# Chern numbers of disordered eigenstates in the Haldane model

## Model, conventions and claim

I put the honeycomb lattice on a torus of $L\times L$ unit cells and measure lengths in lattice constants. Cells have integer coordinates $\mathbf R=(R_1,R_2)$ along two primitive vectors at an angle $\pi/3$. There are $N=L^2$ cells, each with an A site and a B site. The nearest-neighbour hopping is $t>0$, the second-neighbour hopping is $\pm it_2$ with $t_2>0$, and there is no staggered potential. On plane waves $e^{i\mathbf k\cdot\mathbf R}$ the clean Hamiltonian acts as $\mathbf d(\mathbf k)\cdot\boldsymbol\sigma$, with Pauli matrices in the basis (A, B) and

$$d_x+id_y=t\,(1+e^{ik_1}+e^{ik_2}),\qquad d_z=2t_2\,[\sin k_1-\sin k_2+\sin(k_2-k_1)].\tag{1}$$

Three unit phasors sum to zero when they form an equilateral triangle, so $d_x+id_y$ has two zeros, $\mathbf K_\pm=\pm(2\pi/3,-2\pi/3)$. The Jacobian $J=\partial(d_x,d_y)/\partial(k_1,k_2)$ equals $t^2\sin(k_2-k_1)$, and at these points

$$d_z(\mathbf K_\pm)=\pm3\sqrt3\,t_2,\qquad J(\mathbf K_\pm)=\pm\tfrac{\sqrt3}{2}\,t^2.\tag{2}$$

Hence $\Delta=\min_{\mathbf k}|\mathbf d|$ is positive. I add independent random on-site energies in $[-W/2,W/2]$ with $W<2\Delta$. By Weyl's inequality no level moves by more than $W/2$, so the lowest $N$ levels, which I call the band, stay separated from the others by at least $2\Delta-W$.

The boundary conditions are $\psi(\mathbf R+L\mathbf e_\mu)=e^{i\theta_\mu}\psi(\mathbf R)$ for $\mu=1,2$. The phases sit on the bonds that cross two seams, so $H(\theta)$ is periodic on the torus of twists $0\le\theta_\mu<2\pi$. I assume that each band level $E_m(\theta)$ is nondegenerate at every twist. With $u_m$ its normalised eigenvector and $\partial_\mu=\partial/\partial\theta_\mu$, I define

$$\mathcal A_\mu=i\langle u_m|\partial_\mu u_m\rangle,\qquad F_m=\partial_1\mathcal A_2-\partial_2\mathcal A_1,\qquad C_m=\frac1{2\pi}\int F_m\,d^2\theta.\tag{3}$$

Moving the seams multiplies $u_m$ by $e^{i(\theta_1Q_1+\theta_2Q_2)}$, where $Q_\mu$ projects on the strip between the old and the new seam. Levels and site probabilities are unchanged. The connection $\mathcal A_\mu$ changes by the periodic function $-\langle Q_\mu\rangle$, whose curl integrates to zero. I may therefore place the seams separately for each state without changing $C_m$.

Three quantities enter the bounds below. The first is $\delta$, the smallest distance from $E_m$ to another level over all twists. The second is $\eta(\theta)$, the norm of the part of $u_m$ on the sites at the ends of seam bonds. The third is $v=3t+6t_2$, the sum of the hopping moduli at one site. The norm of a Hermitian matrix is at most its largest absolute row sum, so

$$\|\partial_\mu H\,u_m\|\le v\,\eta(\theta),\qquad \|[H(\theta)-H(0)]\,u_m(0)\|\le2v\,\eta(0).\tag{4}$$

I call a state localised, with length $\xi$, if two conditions hold. Its amplitudes obey $|u_m|\le a_0e^{-D/\xi}$ at every twist, where $D$ is the larger of the two coordinate distances from a fixed centre. Its level obeys $\delta\ge\delta_0L^{-g}$. The constants $a_0$, $\delta_0$ and $g$ do not depend on $L$. With the seams opposite the centre there are at most $8L$ seam sites, each with $D\ge L/2-1$, and so

$$\frac{v\eta}{\delta}\le\frac{\sqrt8\,a_0v}{\delta_0}\,L^{g+1/2}\,e^{-(L/2-1)/\xi}.\tag{5}$$

This tends to zero when $L/\xi$ grows faster than $\ln L$.

I want to show that $C_m$ is an integer, that it vanishes for a localised state at large $L$ when $L/\xi$ grows faster than $\ln L$, and that $\sum_mC_m=1$ over the band. With scaling premises stated in each route, I then want the disorder average $N_c$ of the number of band states with $C_m\ne0$:

$$N_c\sim N^{1-1/(2\nu)},\tag{6}$$

where $\nu$ is the exponent of the localisation length.

## Route 1: Berry curvature and a scaling function

### Integrality

I choose $u_m$ smooth and periodic on the circle $\theta_2=0$ and transport it along $\theta_2$ with $\mathcal A_2=0$. The result is periodic in $\theta_1$. Since the level is nondegenerate, it returns to itself at $\theta_2=2\pi$ up to a phase:

$$u_m(\theta_1,2\pi)=e^{i\beta(\theta_1)}u_m(\theta_1,0).$$

This gives $\mathcal A_1(\theta_1,2\pi)=\mathcal A_1(\theta_1,0)-\beta'$. In this gauge $F_m=-\partial_2\mathcal A_1$, so

$$C_m=\frac1{2\pi}\int_0^{2\pi}\beta'\,d\theta_1=\frac{\beta(2\pi)-\beta(0)}{2\pi}.$$

The factor $e^{i\beta}$ is periodic, and $C_m$ is therefore an integer.

### Localised states

Differentiating the eigenvalue equation gives $\langle u_l|\partial_\mu u_m\rangle=\langle u_l|\partial_\mu H|u_m\rangle/(E_m-E_l)$ for $l\neq m$. I insert this in $F_m=-2\,\mathrm{Im}\langle\partial_1u_m|\partial_2u_m\rangle$:

$$F_m=-2\,\mathrm{Im}\sum_{l\ne m}\frac{\langle u_m|\partial_1H|u_l\rangle\langle u_l|\partial_2H|u_m\rangle}{(E_m-E_l)^2}.\tag{7}$$

Each denominator is at least $\delta^2$. The Cauchy–Schwarz inequality and (4) then give $|F_m|\le2v^2\eta_{\max}^2/\delta^2$, where $\eta_{\max}$ is the largest value of $\eta$ over the twists. The twist torus has area $4\pi^2$, so

$$|C_m|\le4\pi\left(\frac{v\,\eta_{\max}}{\delta}\right)^2.\tag{8}$$

An integer of modulus below 1 is zero. Thus $C_m=0$ as soon as $2\sqrt\pi\,v\eta_{\max}<\delta$, and by (5) a localised state meets this condition at large $L$ when $L/\xi$ grows faster than $\ln L$.

### The sum over the band

I sum (7) over the band. For two band levels, the terms $(m,l)$ and $(l,m)$ under the imaginary part are complex conjugates, and they cancel. What remains has $m$ in the band and $l$ above it. This remainder is the curvature of the Slater determinant of the filled band, and its denominators are at least $(2\Delta-W)^2$.

Now I multiply the disorder by $\lambda$ and lower $\lambda$ from 1 to 0. The gap stays open, so the determinant is a nondegenerate many-particle state throughout, even where levels inside the band cross. Its Chern number is an integer by the transport argument, and it is continuous in $\lambda$ because the denominators stay away from zero. It therefore equals its clean value.

At $\lambda=0$ the allowed momenta are $k_\mu=(\theta_\mu+2\pi j_\mu)/L$ with integers $j_\mu$. As the twist covers its torus, these $N$ momenta together cover the Brillouin zone once. The plane-wave factor adds a constant to $\mathcal A_\mu$ and nothing to the curvature. Evaluating (7) for the matrix $\mathbf d\cdot\boldsymbol\sigma$ gives

$$\sum_mC_m=\frac1{4\pi}\int_{\rm BZ}\frac{\mathbf d\cdot(\partial_{k_1}\mathbf d\times\partial_{k_2}\mathbf d)}{|\mathbf d|^3}\,d^2k.\tag{9}$$

The clean gap is open for every $t_2>0$, so I may evaluate this integer in the limit $t_2\to0^+$. The numerator is proportional to $t_2$, and the integrand tends to zero away from $\mathbf K_\pm$. Near each of these points I use $(d_x,d_y)$ as coordinates, with radius $d_\perp$, and write $M$ for the value of $d_z$ there. One cone contributes

$$\frac{\operatorname{sgn}J}{4\pi}\int_0^\infty\frac{2\pi M\,d_\perp\,\mathrm d d_\perp}{(d_\perp^2+M^2)^{3/2}}=\frac12\operatorname{sgn}(JM).$$

By (2) the product $JM$ is positive at both points, so

$$\sum_mC_m=\tfrac12+\tfrac12=1.\tag{10}$$

As a check away from the limit, I integrate (9) numerically for an assumed model ratio $t_2/t$ of 0.2 and obtain 1.0000.

By (10), every sample has at least one state with $C_m\ne0$. By (8), that state has $\eta_{\max}\ge\delta/(2\sqrt\pi\,v)$. For fixed $a_0$, $\delta_0$, $g$ and $\xi$, this contradicts (5) at large $L$. At least one state of the band is therefore delocalised, in the sense that, for any fixed values of these four constants, it fails my definition of a localised state once $L$ is large enough.

### Counting the states

I label each state by its energy $E$ at zero twist and add three premises.

1. The band contains a single critical energy $E_c$, and $\xi(E)=\xi_0\,|(E-E_c)/E_0|^{-\nu}$ with constants $\xi_0$, $E_0$ and $\nu>0$.
2. The probability that a state at $E$ has $C_m\ne0$ is a function $f(x)$ of $x=L/\xi(E)$ alone, and $I_\nu=\int_0^\infty x^{1/\nu-1}f(x)\,dx$ is finite and positive.
3. The mean density of band states per cell, $\rho(E)$, is independent of $L$, bounded, and continuous at $E_c$, where it has a value $\rho_c>0$.

The mean count is then

$$N_c=N\int\rho(E)\,f\!\left(\frac{L}{\xi(E)}\right)dE.\tag{11}$$

On the two sides of $E_c$ I substitute $E=E_c\pm E_0(x\xi_0/L)^{1/\nu}$, which gives

$$N_c=\frac{NE_0}{\nu}\left(\frac{\xi_0}{L}\right)^{1/\nu}\sum_\pm\int_0^\infty x^{1/\nu-1}f(x)\,\rho\!\left(E_c\pm E_0\Big(\frac{x\xi_0}{L}\Big)^{1/\nu}\right)dx.$$

Since $\rho$ is bounded and $I_\nu$ is finite, dominated convergence sends each integral to $\rho_cI_\nu$ as $L\to\infty$. With $L=N^{1/2}$,

$$N_c\simeq\frac{2\rho_cE_0\,\xi_0^{1/\nu}I_\nu}{\nu}\;N^{1-1/(2\nu)},\tag{12}$$

where the ratio of the two sides tends to 1. This is (6) with its amplitude.

To check (12) I take an assumed model with $E_0=\xi_0=1$, $f=e^{-x}$, a semicircular density $\rho=(2/\pi)\sqrt{1-(E-E_c)^2}$ and an assumed exponent $\nu$ of 2.5. The model's amplitude is $(4/\pi)\,\Gamma(1+1/\nu)$, which is 1.13, and its power of $N$ is 0.800.

| $L$ | $N_c$ from the integral (11) | $N_c$ from the limit (12) |
|---|---|---|
| 16 | 93.18 | 95.40 |
| 128 | 2646 | 2658 |
| 1024 | 7.398 × 10⁴ | 7.404 × 10⁴ |

Between the last two sizes, the integral gives a slope of $\ln N_c$ against $\ln N$ of 0.801.

## Route 2: zeros of overlaps and block rescaling

### An integer from zeros

Here I count zeros instead of integrating a curvature. By a section I mean a smooth periodic vector $\varphi(\theta)$ that is everywhere a multiple of the eigenvector. Any fixed vector $\chi$ supplies one:

$$\varphi=s\,u_m,\qquad s(\theta)=\langle u_m(\theta)|\chi\rangle.$$

The vector $\varphi$ does not depend on the phase chosen for $u_m$. By Sard's theorem I can choose $\chi$ so that the zeros are isolated, and hence finite in number on the compact torus.

Near a zero I take $u_m$ smooth and let $w$ be the number of turns of $\arg s$ along a small anticlockwise circle. A smooth change of the phase of $u_m$ has no winding on that circle, so $w$ is well defined. I set $Z_m=\sum w$, summed over the zeros. It is an integer by construction.

The count does not depend on the section. The ratio of two sections is a single-valued complex function on the torus with small discs around all their zeros removed. The gradient of its phase has no curl there, so its circulations around the discs add to zero. The two counts therefore agree.

To identify $Z_m$, I note that the unit vector $\varphi/\|\varphi\|$ is smooth on the punctured torus and has the connection $\boldsymbol{\mathcal A}-\nabla\arg s$. The boundary of the punctured torus runs clockwise around each disc. Stokes' theorem gives, as the discs shrink,

$$2\pi C_m=-\sum_{\rm zeros}\oint(\boldsymbol{\mathcal A}-\nabla\arg s)\cdot d\boldsymbol\theta=2\pi Z_m.\tag{13}$$

Thus $C_m=Z_m$ is an integer, and it vanishes if some section has no zero.

### A localised state has a section without zeros

I take $\chi=u_m(0)$, the state itself at zero twist, and put $\kappa=2v\eta(0)$. Expanding $\chi$ in the eigenvectors at twist $\theta$ turns the second bound in (4) into

$$\sum_l|\langle u_l(\theta)|\chi\rangle|^2\,[E_l(\theta)-E_m(0)]^2\le\kappa^2.\tag{14}$$

The weights add to 1, so at every twist some level lies in the closed window of half-width $\kappa$ around $E_m(0)$.

Suppose that $2\kappa<\delta$. The set of twists at which level $m$ lies in the window is closed and contains $\theta=0$. It is also open: at such a twist every other level is at least $\delta-2\kappa$ outside the window and stays outside nearby, so the level inside remains level $m$. The torus is connected, and level $m$ therefore lies in the window at every twist.

Every other level is then at least $\delta-\kappa$ from $E_m(0)$, and (14) gives

$$1-|s(\theta)|^2\le\frac{\kappa^2}{(\delta-\kappa)^2}<1.\tag{15}$$

The overlap has no zero. Hence $C_m=0$ whenever $4v\eta(0)<\delta$, which by (5) holds for a localised state at large $L$ when $L/\xi$ grows faster than $\ln L$.

### One net zero for the filled band

The antisymmetrised product of sections $\varphi_1,\dots,\varphi_N$ is a section of the Slater determinant $\Psi$ of the band, with coefficient $s_1s_2\cdots s_N$. Windings add under multiplication, so the count for $\Psi$ is $\sum_mZ_m$.

I next compare disorder strengths $\lambda W$ with $0\le\lambda\le1$. The open gap makes the projector on $\Psi_\lambda(\theta)$ uniformly continuous in $\lambda$ and $\theta$. I can therefore divide the interval into finitely many steps such that $\langle\Psi_{\lambda'}|\Psi_\lambda\rangle$ has no zero between neighbouring values. Projecting a section from one step to the next multiplies its coefficient by this overlap, which preserves each zero and its winding. The disordered band thus has the count of the clean band.

For the clean band I choose as reference the determinant with all A sites filled. Its overlap with $\Psi$ is the determinant of a unitary Fourier matrix, which has modulus 1, times $\prod_{\mathbf k}u_A^*(\mathbf k)$. Here $u_A$ is the A component of the lower Bloch vector, and the product runs over the allowed momenta. The weight on A is

$$|u_A|^2=\frac12\left(1-\frac{d_z}{|\mathbf d|}\right).$$

It vanishes where $d_x=d_y=0$ and $d_z>0$, which by (2) selects $\mathbf K_+$ and excludes $\mathbf K_-$. Near $\mathbf K_+$ a smooth lower eigenvector is, up to a positive normalisation,

$$u\propto\begin{pmatrix}-(d_x-id_y)\\ |\mathbf d|+d_z\end{pmatrix},\qquad u_A^*\propto-(d_x+id_y).$$

Since $J(\mathbf K_+)>0$, this zero has winding $+1$. Following the phase of $d_x+id_y$ numerically around a circle of radius 1/4 about $\mathbf K_+$ gives 1.0000 turns.

An allowed momentum equals $\mathbf K_+$ at a single twist, $\boldsymbol\theta=L\mathbf K_+$ modulo $2\pi$, and the map from twist to momentum preserves orientation. The overlap of the filled band therefore has one zero, of winding $+1$, and

$$\sum_mC_m=\sum_mZ_m=1.\tag{16}$$

Some state consequently has $Z_m\neq0$. At some twist it is orthogonal to its own zero-twist form, and it obeys $\eta(0)\ge\delta/(4v)$. By (5) it cannot remain localised with fixed $\xi$ as $L$ grows.

### Counting by shells

I write $\epsilon=E-E_c$ for the distance from a single critical energy and take sizes $L=b^r$, with integers $b\ge2$ and $r\ge1$. I assume that merging $b\times b$ blocks into one multiplies $\epsilon$ by a constant $\Lambda>1$ as long as $|\epsilon|\le\epsilon_*$. I also assume that, when $\epsilon$ leaves this interval, the localisation length lies between two fixed multiples of the block size.

The energies that leave after $j$ steps form the shell

$$\epsilon_*\Lambda^{-j}<|\epsilon|\le\epsilon_*\Lambda^{1-j},$$

of total width $2\epsilon_*(\Lambda-1)\Lambda^{-j}$. In this shell $\xi$ is of order $b^j$ and $|\epsilon|$ is of order $\Lambda^{-j}$. Eliminating $j$ shows that $\xi$ is of order $|\epsilon|^{-\nu}$ with

$$\nu=\frac{\ln b}{\ln\Lambda},\qquad\Lambda^{-r}=L^{-1/\nu}=N^{-1/(2\nu)}.\tag{17}$$

After $r$ steps the sample is a single block. The energies $|\epsilon|\le\epsilon_*\Lambda^{-r}$ have not left the interval by then, and I call them the core. I count the band energies with $|\epsilon|>\epsilon_*$ as shell $j=0$.

Three inequalities complete the premises, with constants independent of $L$. For $|\epsilon|\le\epsilon_*$ the mean density of states per cell lies between positive constants $\rho_-$ and $\rho_+$. In the core, the probability of $Z_m\ne0$ is at least $p_0>0$. In shell $j$, where the sample is $b^{r-j}$ blocks across on leaving, that probability is at most $c\,b^{-q(r-j)}$, with $q>1/\nu$.

The core by itself gives the lower bound

$$N_c\ge2\rho_-\epsilon_*p_0\,N\Lambda^{-r}.$$

For the upper bound I count every state in the core, add the shells $1\le j\le r$, and allow at most $N$ states in shell 0:

$$\frac{N_c}{N}\le2\rho_+\epsilon_*\Big[\Lambda^{-r}+c(\Lambda-1)\sum_{j=1}^r\Lambda^{-j}b^{-q(r-j)}\Big]+c\,b^{-qr}.$$

I put $z=\Lambda b^{-q}$, which is below 1 because $q>1/\nu$. The sum is geometric and equals $\Lambda^{-r}(1-z^r)/(1-z)$, and the last term is $c\Lambda^{-r}z^r$. With (17) I obtain

$$c_-\,N^{1-1/(2\nu)}\le N_c\le c_+\,N^{1-1/(2\nu)},\tag{18}$$

$$c_-=2\rho_-\epsilon_*p_0,\qquad c_+=2\rho_+\epsilon_*\left[1+\frac{c(\Lambda-1)}{1-z}\right]+c.$$

This is (6) as a two-sided bound, and it implies $\ln N_c/\ln N\to1-1/(2\nu)$.

The assumed model of the table satisfies these inequalities with $b=2$, $\epsilon_*=1/2$, $\rho_-=\sqrt3/\pi$, $\rho_+=2/\pi$ and $p_0=\exp(-\epsilon_*^\nu)$. Since $e^{-x}\le1/x$, I can take $q=1$ and $c=\epsilon_*^{-\nu}$. The model then has $c_-$ equal to 0.462 and $c_+$ equal to 9.68, and all three tabulated values of the integral lie within (18).

The bounds (18) fix the exponent of $N_c$ but leave its amplitude open, as I show by plotting them against $L$ together with the integral (11) and its limit (12), for this model with $\nu$ equal to 2.5. On logarithmic axes the bounds, which I derived for $L=2^r$ and draw as continuous lines, run parallel to the limit, since all three grow as $N=L^2$ to the power 0.800. The integral stays between the bounds and approaches the limit from below as $L$ grows.

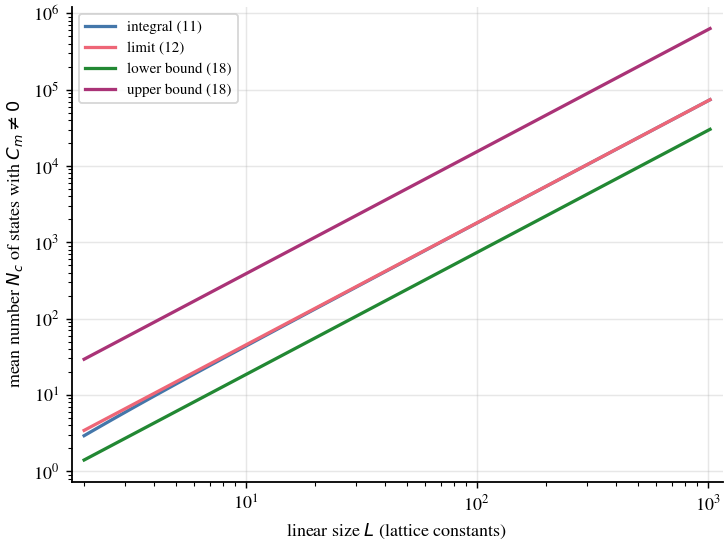

## What each route assumes

**Shared premises.** Both routes use finite-range hopping, $t,t_2>0$, and bounded disorder with $W<2\Delta$, which isolates the band. Both need each band level to be nondegenerate at every twist in order to assign it a Chern number; the Chern number of the filled band needs just the gap. For the vanishing of $C_m$, both need the lower bound on $\delta$ as well as the exponential envelope, because the small quantity in (8) and (15) is $v\eta/\delta$. Integrality, the two vanishing criteria and the sum rule use no scaling premise.

**Route 1.** The curvature bound needs a small seam amplitude at every twist. The sum rule uses the continuity of an integer and the limit of two narrow cones. The count assumes a single critical energy, a power law for $\xi$, a density of states that is continuous and positive at $E_c$, and a probability that depends on $L/\xi$ alone with finite $I_\nu$. From these I get the asymptotic equality (12), amplitude included.

**Route 2.** The overlap bound needs a small seam amplitude at one twist, although it keeps the level separation at all twists. The sum rule uses the location and winding of a single zero. The count assumes a single critical energy, a linear rescaling of $\epsilon$ under blocking, and inequalities for the density and the probability. It assumes no scaling function and no continuity of the density. From these I get the bounds (18) along the sizes $L=b^r$, which fix the exponent and leave the amplitude between $c_-$ and $c_+$.

**The exponent.** The value of $\nu$ is an input in both routes, directly in the first and through $\Lambda$ in the second. The sum rule restricts it: $N_c\ge1$ at every size is compatible with (12) or (18) only if $\nu\ge1/2$. For any finite $\nu>1/2$ the number $N_c$ diverges, while the fraction $N_c/N$ falls to zero as $N^{-1/(2\nu)}$. The positive Chern numbers exceed the moduli of the negative ones by 1 in total, and the two totals together are at least the number of states with $C_m\neq0$. The mean total modulus of the negative Chern numbers is therefore at least $(N_c-1)/2$, and it diverges with $N_c$.